# Appendix: The dissipative Landau–Zener probability at zero temperature

## A.1 Model and premises

A two-level system has diabatic states $|\uparrow\rangle$ and $|\downarrow\rangle$, with $\sigma_z$ eigenvalues $+1$ and $-1$ and with $\sigma_x|\uparrow\rangle=|\downarrow\rangle$. It is swept through an avoided crossing while coupled to harmonic oscillators:

$$H(t)=\frac{vt}{2}\sigma_z+\frac{\Delta}{2}\sigma_x+\frac12(\cos\theta\,\sigma_z+\sin\theta\,\sigma_x)X+\sum_j\hbar\omega_j b_j^\dagger b_j,\qquad X=\sum_j\gamma_j(b_j+b_j^\dagger). \tag{1}$$

Here $[b_j,b_k^\dagger]=\delta_{jk}$ and $\omega_j>0$. The tunnel splitting $\Delta$ and the couplings $\gamma_j$ are real energies, and the sweep rate $v>0$ is an energy per unit time. Two sums characterise the bath:

$$S=\sum_j\gamma_j^2,\qquad E_0=\sum_j\frac{\gamma_j^2}{\hbar\omega_j}. \tag{2}$$

The derivation rests on three premises.

1. The parameters $v$, $\Delta$, $\theta$, $\gamma_j$ and $\omega_j$ are constant, and the sweep runs from $t=-\infty$ to $t=+\infty$.
2. System and bath start together in the ground state of $H(t)$ for $t\to-\infty$. This is the meaning of zero temperature.
3. The limit of long times is taken for a finite number of modes and with a finite cutoff $N\ge1$ on the number of bath quanta, specified in Section A.2. The cutoff is removed afterwards, and any continuum limit is then taken with $S$ and $E_0$ finite.

No premise restricts the strength of the coupling or the rate of the sweep. The quantity sought is the diabatic survival probability $P$: the probability of finding $|\uparrow\rangle$ at $t\to+\infty$, summed over all final states of the bath. It is the element $\rho_{\uparrow\uparrow}(+\infty)$ of the reduced density matrix.

## A.2 The initial state and its coupling

In the diabatic basis the Hamiltonian is a two-by-two array of bath operators,

$$H(t)=\begin{pmatrix}\tfrac12vt+H_+&V\\ V&-\tfrac12vt+H_-\end{pmatrix},$$

$$H_\pm=\sum_j\hbar\omega_jb_j^\dagger b_j\pm\tfrac12X\cos\theta,\qquad V=\tfrac12(\Delta+X\sin\theta). \tag{3}$$

Introduce the displaced operators

$$c_j=b_j+\lambda_j,\qquad \lambda_j=\frac{\gamma_j\cos\theta}{2\hbar\omega_j}.$$

They obey the same commutation rules as the $b_j$. Since $c_j^\dagger c_j=b_j^\dagger b_j+\lambda_j(b_j+b_j^\dagger)+\lambda_j^2$, completing the square gives

$$H_+=\sum_j\hbar\omega_jc_j^\dagger c_j+E_g,\qquad E_g=-\tfrac14E_0\cos^2\theta. \tag{4}$$

The ground state of $H_+$ is therefore the nondegenerate displaced vacuum $|0\rangle$, defined by $c_j|0\rangle=0$ for all $j$.

In the new operators $X=\sum_j\gamma_j(c_j+c_j^\dagger)-E_0\cos\theta$. The operator that flips the two-level system thus acts on the displaced vacuum as

$$V|0\rangle=\tfrac12(\Delta-E_0\sin\theta\cos\theta)\,|0\rangle+\tfrac12\sin\theta\sum_j\gamma_j\,c_j^\dagger|0\rangle. \tag{5}$$

The states $|0\rangle$ and $c_j^\dagger|0\rangle$ are orthonormal, so the squared norm of this vector is

$$\langle0|V^2|0\rangle=\frac{W^2}{4},\qquad W^2=(\Delta-E_0\sin\theta\cos\theta)^2+S\sin^2\theta. \tag{6}$$

The cutoff of premise 3 consists in projecting $H_\pm$ and $V$ onto the states with at most $N$ quanta of the operators $c_j$. All three become finite Hermitian matrices. For every $N\ge1$ the projection leaves the ground state of $H_+$ and the vector (5) unchanged, and hence also $W$.

For $t\to-\infty$ the $\uparrow$ sector lies below the $\downarrow$ sector by an energy that grows as $v|t|$, and $V$ mixes the two with an amplitude of order $1/|t|$. The initial state of premise 2 is consequently $|\uparrow\rangle|0\rangle$.

## A.3 Transformation to an energy variable

Subtracting $\tfrac12vt+E_g$ times the identity from $H(t)$ changes the state by an overall phase and leaves all probabilities as they are. Define the dimensionless quantities

$$\tau=t\sqrt{\frac v\hbar},\qquad A=\frac{H_+-E_g}{\sqrt{\hbar v}},\qquad B=\frac{H_--E_g}{\sqrt{\hbar v}},\qquad G=\frac{V}{\sqrt{\hbar v}}.$$

Write the state as $|\uparrow\rangle\psi_\uparrow+|\downarrow\rangle\psi_\downarrow$, where $\psi_\uparrow$ and $\psi_\downarrow$ are vectors in the bath space. The Schrödinger equation becomes

$$i\,\partial_\tau\psi_\uparrow=A\psi_\uparrow+G\psi_\downarrow,\qquad i\,\partial_\tau\psi_\downarrow=(B-\tau)\psi_\downarrow+G\psi_\uparrow. \tag{7}$$

By Eq. (4), $A|0\rangle=0$ and all other eigenvalues of $A$ are positive. Call the smallest positive one $\alpha_1$, and define

$$\eta=\langle0|G^2|0\rangle=\frac{W^2}{4\hbar v}. \tag{8}$$

If $\eta=0$, then $G|0\rangle=0$, the pair $\psi_\uparrow=|0\rangle$, $\psi_\downarrow=0$ solves Eq. (7), and $P=1$. From here on let $\eta>0$, and define the unit vector $|\chi\rangle$ by $G|0\rangle=\sqrt\eta\,|\chi\rangle$.

Because Eq. (7) is linear in $\tau$, Laplace's method of contour integrals applies. We seek a solution of the form

$$\psi_\uparrow(\tau)\propto\int ds\,e^{is\tau}u(s),\qquad \psi_\downarrow(\tau)\propto\int ds\,e^{is\tau}w(s), \tag{9}$$

with a common constant and a common contour, at whose ends the integrands vanish. The operator $i\partial_\tau$ multiplies each integrand by $-s$. An integration by parts turns multiplication of $\psi_\downarrow$ by $\tau$ into the replacement of $w$ by $iw'$, where the prime means $d/ds$. Equation (7) is therefore satisfied if

$$-su=Au+Gw,\qquad -sw=Bw-iw'+Gu.$$

The first equation is algebraic and gives

$$u(s)=-(s+A)^{-1}Gw(s). \tag{10}$$

Inserting it into the second leaves a first-order equation,

$$iw'=[s+K(s)]\,w,\qquad K(s)=B-G(s+A)^{-1}G. \tag{11}$$

The poles of $K$ lie among the negatives of the eigenvalues of $A$. The initial state supplies the pole at $s=0$. Since it is the lowest state of its sector, all other poles lie on the negative real axis, and the half-plane $\operatorname{Re}s>0$ is free of singularities.

## A.4 A solution of the transformed equation

**Behaviour at the origin.** Separate the ground state from the resolvent:

$$(s+A)^{-1}=\frac{|0\rangle\langle0|}{s}+R(s),$$

where $R(s)$ is analytic for $|s|<\alpha_1$. Equation (11) then reads

$$w'=\left[\frac{i\eta}{s}|\chi\rangle\langle\chi|+M(s)\right]w,\qquad M(s)=-i\,[s+B-GR(s)G]=\sum_{m\ge0}M_ms^m.$$

Insert the Frobenius series $w=s^{i\eta}\sum_{n\ge0}w_ns^n$. The lowest order is satisfied by $w_0=|\chi\rangle$, and the higher orders require

$$\bigl[n+i\eta\,(1-|\chi\rangle\langle\chi|)\bigr]w_n=\sum_{m=0}^{n-1}M_m\,w_{n-1-m},\qquad n\ge1.$$

The matrix on the left has eigenvalues $n$ and $n+i\eta$, neither of which vanishes, so every $w_n$ is determined. The coefficient matrix of the differential equation has a simple pole at the origin, and by the theorem on regular singular points the series converges for $|s|<\alpha_1$. Its sum continues analytically into the right half-plane, where we take the principal branch of $s^{i\eta}$. With Eq. (10) and $\langle0|G|\chi\rangle=\sqrt\eta$,

$$w(s)=s^{i\eta}\bigl[|\chi\rangle+O(s)\bigr],\qquad u(s)=-\sqrt\eta\,s^{i\eta-1}|0\rangle+r(s). \tag{12}$$

Near the origin the remainder $r(s)$ is $s^{i\eta}$ times an analytic function. The term of $u$ that diverges at the origin thus points along $|0\rangle$.

**Growth at large $s$.** Put $w=e^{-is^2/2}f$, so that $if'=K(s)f$. For real $s>0$ the matrix $K$ is Hermitian and $\|f\|$ is constant. Its value follows from the limit $s\to0^+$ in Eq. (12):

$$\|f(s)\|=1\qquad(s>0). \tag{13}$$

Now write $s=x+iy$. Because $A$ has no negative eigenvalue, $\|(s+A)^{-1}\|\le1/|s|$ for $x\ge0$. Hence $\|K\|\le\kappa$ for $x\ge1$, with $\kappa=\|B\|+\|G\|^2$. Integrate $if'=Kf$ vertically from the real axis. Grönwall's inequality and Eq. (13) give $\|f\|\le e^{\kappa|y|}$ for $x\ge1$. In the part of the sector $|\arg s|\le\pi/4$ with $x\le1$, the function $f$ is bounded, by Eq. (12) and continuity. Throughout this sector, therefore,

$$\|f(s)\|\le C_0\,e^{\kappa|y|},\qquad \|u(s)\|\le\frac{\|G\|}{|s|}\|w(s)\|, \tag{14}$$

with a constant $C_0$. The scalar factor that multiplies $f$ in Eq. (9) has the modulus

$$\bigl|e^{is\tau-is^2/2}\bigr|=e^{(x-\tau)y}. \tag{15}$$

Along any line that goes to infinity in the direction $e^{-i\pi/4}$, this factor decays as a Gaussian and overcomes the exponential in Eq. (14).

**The contour.** Let $C$ be a path in the sector that leads from the origin to infinity in the direction $e^{-i\pi/4}$. Let $L$ be the loop that comes in along $C$, circles the origin counterclockwise at a radius below $\alpha_1$, and goes out along $C$ on the principal branch. On the incoming side $\arg s$ is smaller by $2\pi$, so $u$ and $w$ are larger by the factor $e^{2\pi\eta}$. We fix the constant in Eq. (9) by taking the integral to be

$$\int_C^{*}ds\equiv\frac{1}{1-e^{2\pi\eta}}\oint_Lds. \tag{16}$$

Both ends of $L$ lie in the region of Gaussian decay. The boundary terms of the integration by parts vanish, differentiation under the integral is permitted, and Eq. (9) solves Eq. (7) for every real $\tau$. By Cauchy's theorem the value does not depend on the choice of $C$, which can therefore be adapted to $\tau$. For the terms $w$ and $r$, which are bounded at the origin, the circle can be shrunk to a point, and Eq. (16) becomes the ordinary integral along $C$.

## A.5 The limits of early and late times

The singular term in Eq. (12) requires one integral. For $\operatorname{Re}\mu>0$, take the ray $\arg s=\pi/4$ when $\tau>0$ and the ray $\arg s=-\pi/4$ when $\tau<0$. Rotating the ray onto the imaginary axis, $s=\pm i\xi$, gives

$$\int ds\,s^{\mu-1}e^{is\tau}=e^{\pm i\pi\mu/2}\int_0^\infty d\xi\,\xi^{\mu-1}e^{-\xi|\tau|}=\Gamma(\mu)\,|\tau|^{-\mu}e^{\pm i\pi\mu/2},$$

where the upper sign belongs to $\tau>0$. The corresponding loop integral, divided by $1-e^{-2\pi i\mu}$, equals this expression and is analytic for all noninteger $\mu$. The identity therefore continues to $\mu=i\eta$:

$$\int^{*}ds\,s^{i\eta-1}e^{is\tau}=\Gamma(i\eta)\,|\tau|^{-i\eta}\,e^{\mp\pi\eta/2}. \tag{17}$$

**Early times.** For $\tau<0$ choose the ray $\arg s=-\pi/4$ as $C$. On it $|e^{is\tau}|=e^{-|\tau|x}$, and both $w$ and $r$ are bounded, by Eqs. (12) and (14). Their integrals are at most a constant times $\int_0^\infty e^{-|\tau|x}dx=1/|\tau|$. The singular term is given by Eq. (17), so for $\tau\to-\infty$

$$\psi_\uparrow=-\sqrt\eta\,\Gamma(i\eta)\,|\tau|^{-i\eta}e^{\pi\eta/2}\,|0\rangle+O(1/|\tau|),\qquad \psi_\downarrow=O(1/|\tau|). \tag{18}$$

Up to normalisation and phase, this is the initial state of premise 2. A state prepared in the ground state at a finite time $\tau_0<0$ differs from the normalised solution, with a suitable phase, by a vector of norm $O(1/|\tau_0|)$. Unitary evolution preserves the norm of this difference, so the two give the same probabilities as $\tau_0\to-\infty$.

The reflection formula of the gamma function gives $|\Gamma(i\eta)|^2=\pi/(\eta\sinh\pi\eta)$. The conserved squared norm of the solution is then

$$\mathcal N^2=\eta\,|\Gamma(i\eta)|^2e^{\pi\eta}=\frac{2\pi}{1-e^{-2\pi\eta}}. \tag{19}$$

**Late times.** For $\tau>0$ build $C$ from two straight legs. The first runs from the origin to $\tau(1+i)/2$. The second runs from there through the saddle point $s=\tau$ of the scalar factor to infinity, in the direction $e^{-i\pi/4}$. Both legs lie in the sector where Eq. (14) holds.

On the first leg $y=x\le\tau/2$, so the exponent in Eq. (15) is at most $-\tau x/2$. The integrands containing $w$ and $r$ are bounded by a constant times $e^{-(\tau/2-\kappa)x}$, and they contribute $O(1/\tau)$. The integral of the singular term can be extended along the whole ray $\arg s=\pi/4$ with an error $O(e^{-\tau^2/2})$. It is then given by Eq. (17) with the upper sign.

On the second leg $x-\tau=-y$, so the factor (15) equals $e^{-y^2}$. Moreover $|s|\ge\tau/\sqrt2$ there. By Eq. (14), the contribution of this leg to $\psi_\uparrow$ is at most a constant times $\tau^{-1}\int e^{-y^2+\kappa|y|}dy$, which is again $O(1/\tau)$. Altogether, for $\tau\to+\infty$,

$$\psi_\uparrow=-\sqrt\eta\,\Gamma(i\eta)\,\tau^{-i\eta}e^{-\pi\eta/2}\,|0\rangle+O(1/\tau). \tag{20}$$

## A.6 The survival probability

Equation (20) has no component along an excited state of $H_+$ that survives the limit. If the two-level system is found in $|\uparrow\rangle$ after the sweep, the bath is therefore in its initial displaced vacuum, and the sum over final bath states reduces to one term. The moduli of the amplitudes (20) and (18) are in the ratio $e^{-\pi\eta}$, so $P=e^{-2\pi\eta}$. With Eqs. (2), (6) and (8),

$$\boxed{P=\exp\left(-\frac{\pi W^2}{2\hbar v}\right),\qquad W^2=\Bigl(\Delta-\tfrac12\sin2\theta\sum_j\frac{\gamma_j^2}{\hbar\omega_j}\Bigr)^2+\sin^2\theta\sum_j\gamma_j^2.} \tag{21}$$

This includes the case $\eta=0$. The expression does not depend on $N$, so it is unchanged when the cutoff is removed. It depends continuously on $S$ and $E_0$, so it carries over to a continuum of modes. It holds under premises 1–3 for any coupling strength and any $v>0$.

The transition probability can be obtained separately from $\psi_\downarrow$, which at late times comes from the second leg. Put $s=\tau+z$, so that $is\tau-is^2/2=i\tau^2/2-iz^2/2$. On this leg $K=B+O(1/\tau)$, and at fixed $z$ the difference between $f(\tau+z)$ and $e^{-iBz}f(\tau)$ tends to zero. The bound (14) allows the limit to be taken under the integral. Completing the square in the eigenbasis of $B$ gives

$$\psi_\downarrow=e^{i\tau^2/2}\int dz\,e^{-iz^2/2-iBz}f(\tau)+o(1)=\sqrt{2\pi}\,e^{i\tau^2/2-i\pi/4}\,e^{iB^2/2}f(\tau)+o(1).$$

The matrix $e^{iB^2/2}$ is unitary and $\|f(\tau)\|=1$, so $\|\psi_\downarrow\|^2\to2\pi$. Division by Eq. (19) gives the transition probability $1-e^{-2\pi\eta}$, and the two probabilities add up to one.

## A.7 Consequences

Two baths with the same $S$ and $E_0$ give the same $P$ at given $\Delta$, $\theta$ and $v$. By Eq. (5), the first term of $W^2$ is the squared mean of the operator $\Delta+X\sin\theta$ in the initial state, and the second is its variance.

For $\theta=0$ the bath couples to $\sigma_z$ alone and $W^2=\Delta^2$. The survival probability is then independent of the bath and equals that of the isolated two-level system,

$$P_0=\exp\left(-\frac{\pi\Delta^2}{2\hbar v}\right).$$

For $\theta=\pi/2$ the bath couples to $\sigma_x$ alone and $W^2=\Delta^2+S$. For a general angle,

$$W^2-\Delta^2=\sin\theta\,\bigl[(S+E_0^2\cos^2\theta)\sin\theta-2\Delta E_0\cos\theta\bigr]. \tag{22}$$

Take $\Delta>0$ and a nonzero coupling. For $-\pi/2<\theta<0$ the right side is positive and $P<P_0$. For $0<\theta<\pi/2$ the bath raises the survival probability above $P_0$ if $(S+E_0^2\cos^2\theta)\tan\theta<2\Delta E_0$, and lowers it if the inequality is reversed. As a function of $\Delta$, the probability $P$ is largest at $\Delta=E_0\sin\theta\cos\theta$, where it equals $\exp(-\pi S\sin^2\theta/2\hbar v)$.

## A.8 Illustration: one shuttling step in a model silicon double dot

Let $|\uparrow\rangle$ and $|\downarrow\rangle$ describe an electron in the starting dot and in the receiving dot. The model keeps one state per dot. The gates sweep the detuning $vt$, and $P$ is the probability that the electron is left behind. The two probability densities $n_1$ and $n_2$ are taken to be Gaussians $\pi^{-3/2}a^{-3}\exp(-|\mathbf r\mp\mathbf d/2|^2/a^2)$, with centres a distance $d$ apart.

The bath consists of the longitudinal phonons of an isotropic continuum of volume $\Omega$ and longitudinal modulus $C_{11}$, with $\omega_q=c_Lq$. Each mode has the zero-point displacement $(\hbar/2\varrho\Omega\omega_q)^{1/2}$, where the mass density is $\varrho=C_{11}/c_L^2$. Taking the divergence of the displacement field gives the dilation

$$D(\mathbf r)=\sum_{\mathbf q}\sqrt{\frac{\hbar c_Lq}{2C_{11}\Omega}}\,\bigl(i\,b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+\text{h.c.}\bigr).$$

We define $X=\Xi\int d^3r\,(n_1-n_2)D$, with a scalar deformation potential $\Xi$, and take the term containing $X$ in Eq. (1) as the whole electron–phonon coupling. At $\theta=0$ the phonons modulate the detuning. A nonzero $\theta$ is an assumed parameter that lets the same operator modulate the tunnel splitting as well.

The Fourier transform of $n_1-n_2$ has the modulus $2|\sin(\mathbf q\cdot\mathbf d/2)|\,e^{-q^2a^2/4}$. After the phase of each coefficient has been absorbed into $b_{\mathbf q}$, the couplings are real, with

$$\gamma_{\mathbf q}^2=\frac{2\Xi^2\hbar c_Lq}{C_{11}\Omega}\sin^2\!\left(\frac{\mathbf q\cdot\mathbf d}{2}\right)e^{-q^2a^2/2}.$$

Replace the sum over $\mathbf q$ by $\Omega\int d^3q/(2\pi)^3$. The angular average of the squared sine is $\tfrac12[1-\sin(qd)/qd]$. With $k=qa$ and $\ell=d/a$, the sums (2) become

$$E_0=\frac{\Xi^2}{2\pi^2C_{11}a^3}\int_0^\infty dk\,k^2e^{-k^2/2}\left(1-\frac{\sin k\ell}{k\ell}\right)=\frac{\Xi^2\,(1-e^{-\ell^2/2})}{(2\pi)^{3/2}C_{11}a^3},$$

$$S=\frac{\Xi^2\hbar c_L}{2\pi^2C_{11}a^4}\int_0^\infty dk\,k^3e^{-k^2/2}\left(1-\frac{\sin k\ell}{k\ell}\right).$$

Both are finite, as premise 3 requires.

For the modulus we use the compiled silicon value $C_{11}$ = 165.64 GPa (Oses 2018). The assumed parameters of the model are $c_L$ = 9000 m/s, $\Xi$ = 10 eV, $a$ = 10 nm, $d$ = 50 nm and $\Delta$ = 20 μeV, together with the angles in the table. The results below are therefore those of the model. The bath sums are $E_0$ = 6.14 μeV and $\sqrt S$ = 76.3 μeV. At a sweep rate of 300 μeV/ns, Eq. (21) gives:

| $\theta$ (rad) | $E_0\sin\theta\cos\theta$ (μeV) | $\sqrt{S\sin^2\theta}$ (μeV) | $W$ (μeV) | $P$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 20.00 | 0.0415 |
| 0.02 | 0.123 | 1.53 | 19.94 | 0.0424 |
| 0.2 | 1.20 | 15.2 | 24.15 | 0.00966 |
| −0.2 | −1.20 | 15.2 | 26.06 | 0.00451 |

At $\theta=0$ the phonons leave the transfer error at $P_0$, although $\sqrt S$ exceeds $\Delta$. At $\theta$ = 0.02 the reduction of the mean tunnel splitting outweighs the variance term in Eq. (22), and the error rises above $P_0$. At $\theta$ = 0.2 the variance term prevails, and the error is smaller than $P_0$ by a factor of 4.30. Reversing the sign of this angle keeps the variance and increases the mean splitting, so that the factor becomes 9.20.

The survival probability $P$ of the model is plotted against $\theta$ at $\Delta$ = 20 μeV and $v$ = 300 μeV/ns, together with the curves obtained by keeping only the shift of the mean splitting or only the variance in $W^2$. The variance lowers $P$ equally for both signs of $\theta$, whereas the shift raises it for positive angles and lowers it for negative ones. With both terms, $P$ exceeds $P_0$ only in the narrow window between $\theta=0$ and $\theta\approx$ 0.042.

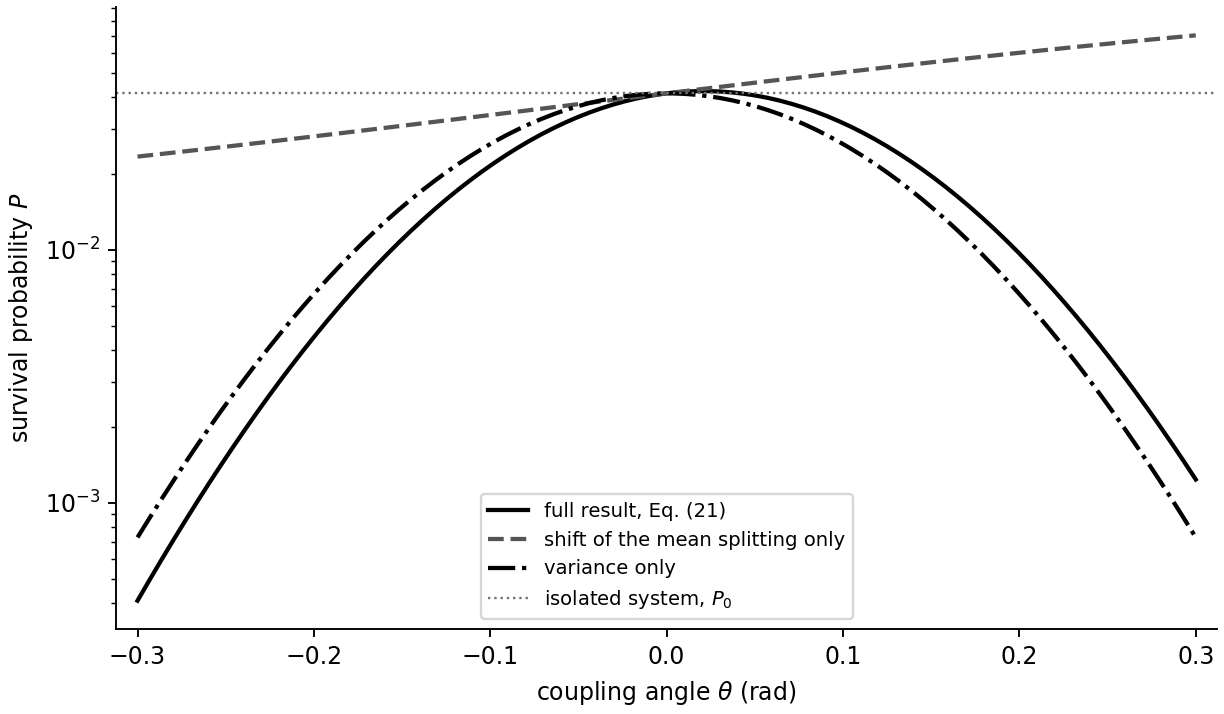

Solving Eq. (21) for the rate shows that the error stays at or below a target $P_*$ when $v\le\pi W^2/[2\hbar\ln(1/P_*)]$. For $P_*$ = 0.001, the largest admissible rate in the model is 138 μeV/ns at $\theta=0$ and 201 μeV/ns at $\theta$ = 0.2.